# One-node model of the geometric threshold shift in a thinned nanosheet

**Result I want to show.** An undoped long-channel body has cross-section area $A$ and gated perimeter $P$. In weak inversion its electron charge per length scales with $A$, and in strong inversion with $P$. If threshold is a fixed charge per gated perimeter, then in the limit of low threshold charge two bodies differ by

$$V_{T2}-V_{T1}=\frac{kT}{q}\ln\frac{A_1/P_1}{A_2/P_2}.$$

A body with a single potential node gives this shift at every threshold charge. I solve that model first, then compare it with the continuous cross-section.

## Premises and conventions

- The channel is long and the drain is at source potential, so the potential depends on the cross-section coordinates alone.
- The body has no dopants and no fixed charge. Electrons follow Boltzmann statistics and holes are left out.
- $\varphi$ is the body potential, with its zero where the electron density is $n_0$. So $n=n_0e^{\varphi/\phi_t}$ with $\phi_t=kT/q$. I take the same $n_0$ in both sheets, so subband shifts are outside the model.
- $U$ is the gate voltage minus a constant, chosen so that $\varphi=U$ when the body holds no charge. Both sheets have the same gate metal, so $V_{T2}-V_{T1}=U_{T2}-U_{T1}$.
- The insulator has capacitance $C$ per gated area, equal everywhere on the perimeter.
- $\lambda$ is the magnitude of the electron charge per channel length, and $\sigma=\lambda/P$ is the charge per gated area.

The silicon sheet has width $w=$ 30 nm and is gated on all four sides. It is thinned from $t_1=$ 8 nm to $t_2=$ 5 nm at fixed width, at 300 K. With $A=wt$ and $P=2(w+t)$:

| | sheet 1 | sheet 2 | ratio 2/1 |
|---|---|---|---|
| $A$ (nm²) | 240 | 150 | 0.625 |
| $P$ (nm) | 76 | 70 | 0.921 |
| $A/P$ (nm) | 3.16 | 2.14 | 0.679 |

For the remaining parameters I assume $n_0=$ 10¹⁰ cm⁻³ and an insulator of thickness 1 nm and relative permittivity 4. The planar formula, permittivity over thickness, then gives $C$.

## The model: one node

I give the whole cross-section one potential $\varphi$. Two statements fix it. Boltzmann statistics gives the charge held by the node, and the capacitor gives the charge induced by the gate:

$$\lambda=q n_0 A\,e^{\varphi/\phi_t},\qquad \lambda=CP\,(U-\varphi).$$

Eliminating $\varphi$ gives the gate voltage as an explicit function of charge:

$$U=\phi_t\ln\frac{\lambda}{qn_0A}+\frac{\lambda}{CP}.$$

To invert it, I set

$$y=\frac{\lambda}{CP\phi_t},\qquad g=\frac{qn_0A}{CP\phi_t}.$$

Then $y e^{y}=g\,e^{U/\phi_t}$, and with the principal branch $W_0$ of the Lambert function

$$\lambda=CP\phi_t\,W_0\!\left(g\,e^{U/\phi_t}\right).$$

## Area law and perimeter law

Taking the logarithm of $ye^y=ge^{U/\phi_t}$ and differentiating gives

$$\frac{d\lambda}{dU}=CP\,\frac{y}{1+y}.$$

**Weak inversion, $y\to0$.** Here $e^y\to1$, so $y\to g\,e^{U/\phi_t}$ and

$$\lambda\to qn_0A\,e^{U/\phi_t}.$$

The perimeter and the insulator have dropped out. The charge is proportional to $A$.

**Strong inversion, $y\to\infty$.** The slope tends to $CP$. The logarithm in $U(\lambda)$ grows more slowly than the linear term, so $\lambda/(CPU)\to1$. The charge is proportional to $P$.

At equal gate voltage, the charge ratio of the two sheets lies strictly between these laws. Since $g_2<g_1$, I have $y_2<y_1$, hence $\lambda_2/\lambda_1<P_2/P_1$. Dividing the two equations $ye^y=ge^{U/\phi_t}$ gives

$$\frac{y_2}{y_1}=\frac{g_2}{g_1}e^{y_1-y_2}>\frac{g_2}{g_1},$$

hence $\lambda_2/\lambda_1>A_2/A_1$. In numbers:

| $U$ (V) | $y_1$ | $\lambda_2/\lambda_1$ |
|---|---|---|
| 0.2 | 1.27 × 10⁻⁵ | 0.625 |
| 0.5 | 0.693 | 0.725 |
| 1.0 | 16.8 | 0.901 |

The bounds are $A_2/A_1=$ 0.625 and $P_2/P_1=$ 0.921. The ratio rises from the area side toward the perimeter side as the gate voltage rises.

## Threshold shift

I define threshold by $\lambda=\sigma_TP$, with the same $\sigma_T$ for both sheets. Then

$$U_T=\phi_t\ln\frac{\sigma_TP}{qn_0A}+\frac{\sigma_T}{C}.$$

The insulator drop $\sigma_T/C$ has no geometry in it. Subtracting the two thresholds removes this drop, and $n_0$ and $\sigma_T$ cancel in the logarithm:

$$U_{T2}-U_{T1}=\phi_t\ln\frac{A_1/P_1}{A_2/P_2}.$$

No small-charge approximation was made, so in this model the shift holds for every $\sigma_T$. The sign follows from the node: a smaller $A/P$ needs a larger electron density to supply the same charge per perimeter, and therefore a higher potential.

With the criterion $\sigma_T/q=$ 10¹¹ cm⁻² I get

- $U_{T1}=$ 0.4510 V,
- $U_{T2}=$ 0.4610 V,
- $U_{T2}-U_{T1}=$ 10.0 mV.

The two thresholds rest on the assumed $n_0$ and $C$. Their difference needs just the temperature and the dimensions.

The criterion matters. If I hold the charge per length at $\lambda_T$ instead, the same $U(\lambda)$ gives

$$U_{T2}-U_{T1}=\phi_t\ln\frac{A_1}{A_2}+\frac{\lambda_T}{C}\left(\frac1{P_2}-\frac1{P_1}\right).$$

For $\lambda_T=\sigma_TP_1$ this is 12.5 mV, which is larger than the fixed-$\sigma_T$ shift.

## Comparison with a general cross-section

Now the potential may vary inside the body, whose permittivity is $\varepsilon$. I write $\varphi=U+\delta$ and $\kappa=qn_0e^{U/\phi_t}$. Poisson's equation and the boundary condition at the insulator, with outward normal $\nu$, are

$$\varepsilon\nabla^2\delta=\kappa e^{\delta/\phi_t},\qquad \varepsilon\,\partial_\nu\delta=-C\delta .$$

On any ungated part of the boundary I set $\partial_\nu\delta=0$.

**Upper bound.** I multiply by $\delta_+=\max(\delta,0)$ and integrate by parts:

$$-C\oint_P\delta_+^2\,dl-\varepsilon\int|\nabla\delta_+|^2dA=\kappa\int e^{\delta/\phi_t}\delta_+\,dA .$$

The left side is not positive and the right side is not negative, so $\delta\le0$.

**Lower bound.** Let $G$ solve $-\varepsilon\nabla^2G=1$ with the same boundary conditions as $\delta$. It is bounded and independent of $U$. The sum $s=\delta+\kappa G$ obeys $\varepsilon\nabla^2s=\kappa(e^{\delta/\phi_t}-1)\le0$. Multiplying by $\max(-s,0)$ and integrating as before gives $s\ge0$, so $\delta\ge-\kappa G$.

Integrating the density over the area then yields

$$e^{-\kappa G_{\max}/\phi_t}\le\frac{\lambda}{qn_0A\,e^{U/\phi_t}}\le1 .$$

As $U$ is lowered, $\kappa\to0$ and both bounds meet. The area law therefore holds for any cross-section shape in the low-charge limit. The same multiplication argument, applied to the difference of two solutions, shows that $\lambda$ increases with $U$. So $\sigma_T\to0$ implies $\kappa\to0$ at threshold, and the logarithmic shift follows in that limit. The one-node model extends it to all $\sigma_T$, because its potential is uniform by construction.

## What a varying potential changes: a solvable case

I take a sheet gated on its two broad faces alone. With half-thickness $a=t/2$, this geometry has $A/P=a$. The potential depends on the depth $x$ measured from the midplane, and

$$\varphi(x)=\varphi_0-2\phi_t\ln\cos\frac{bx}{a},\qquad b^2=\frac{qn_0a^2e^{\varphi_0/\phi_t}}{2\varepsilon\phi_t},\qquad 0<b<\frac{\pi}{2},$$

solves Poisson's equation with zero field at $x=0$. Gauss's law at one face gives

$$\sigma=\frac{2\varepsilon\phi_t}{a}\,b\tan b .$$

At the surface $qn_0a\,e^{\varphi_s/\phi_t}=2\varepsilon\phi_tb^2/(a\cos^2b)$. Dividing by $\sigma$ leaves $2b/\sin2b$, so

$$U=\phi_t\ln\frac{\sigma}{qn_0a}+\frac{\sigma}{C}+\phi_t\ln\frac{2b}{\sin2b}.$$

The first two terms are the one-node formula. The last term is the cost of a varying potential. For small $b$ it tends to $\tfrac23\phi_t\,b\tan b=\sigma a/(3\varepsilon)$. At fixed $\sigma$ the shift is therefore

$$U_{T2}-U_{T1}=\phi_t\ln\frac{a_1}{a_2}+\phi_t\ln\frac{2b_2/\sin2b_2}{2b_1/\sin2b_1},$$

and its leading correction is $-\sigma_T(a_1-a_2)/(3\varepsilon)$. The thinner sheet has the smaller $b$, and $2b/\sin2b$ increases with $b$, so the correction is negative at every charge.

For silicon I use the compiled static dielectric constant 11.7 at 300 K (Ioffe Institute). The one-node value for this two-face geometry is 12.2 mV. The continuous sheet gives:

| $\sigma_T/q$ (cm⁻²) | shift (mV) | difference from one node (mV) |
|---|---|---|
| 10¹⁰ | 12.1 | −0.0770 |
| 10¹¹ | 11.4 | −0.744 |
| 10¹² | 6.76 | −5.39 |

The perimeter law can be checked in the same solution. Combining the surface density with Gauss's law gives

$$e^{\varphi_s/\phi_t}=\frac{\sigma^2+(2\varepsilon\phi_tb/a)^2}{2\varepsilon\phi_t\,qn_0}.$$

Since $b<\pi/2$, the surface potential grows logarithmically at large $\sigma$. Hence $\sigma/(CU)\to1$ and $\lambda\to CPU$, as in the one-node model. The same formula makes $\varphi_s$ independent of $a$ in this limit, so the threshold shift of the continuous sheet tends to zero when $\sigma_T\to\infty$.

Up to what threshold charge does the one-node shift describe the continuous sheet? The plot shows both shifts against $\sigma_T/q$ for the silicon sheet gated on its two broad faces, thinned from 8 nm to 5 nm at 300 K. The continuous result lies close to the one-node line at low charge, then drops away from it and approaches zero.

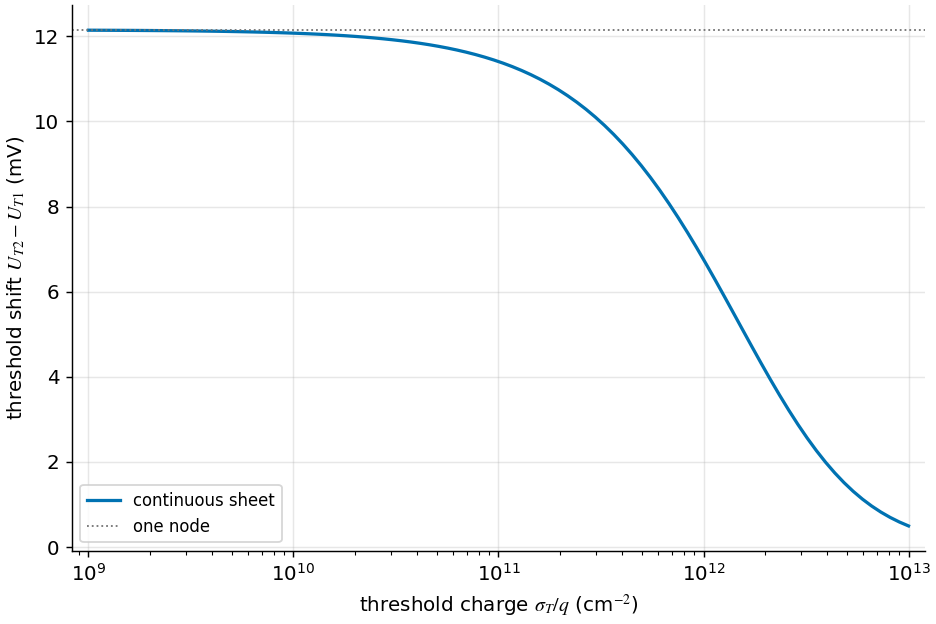

The two descriptions thus share the area law, the perimeter law and the low-charge threshold shift. They differ in the shift at finite $\sigma_T$. Letting $\varepsilon\to\infty$ at fixed $\sigma_T$ sends $b\to0$, removes the extra term and turns the continuous sheet into the single node.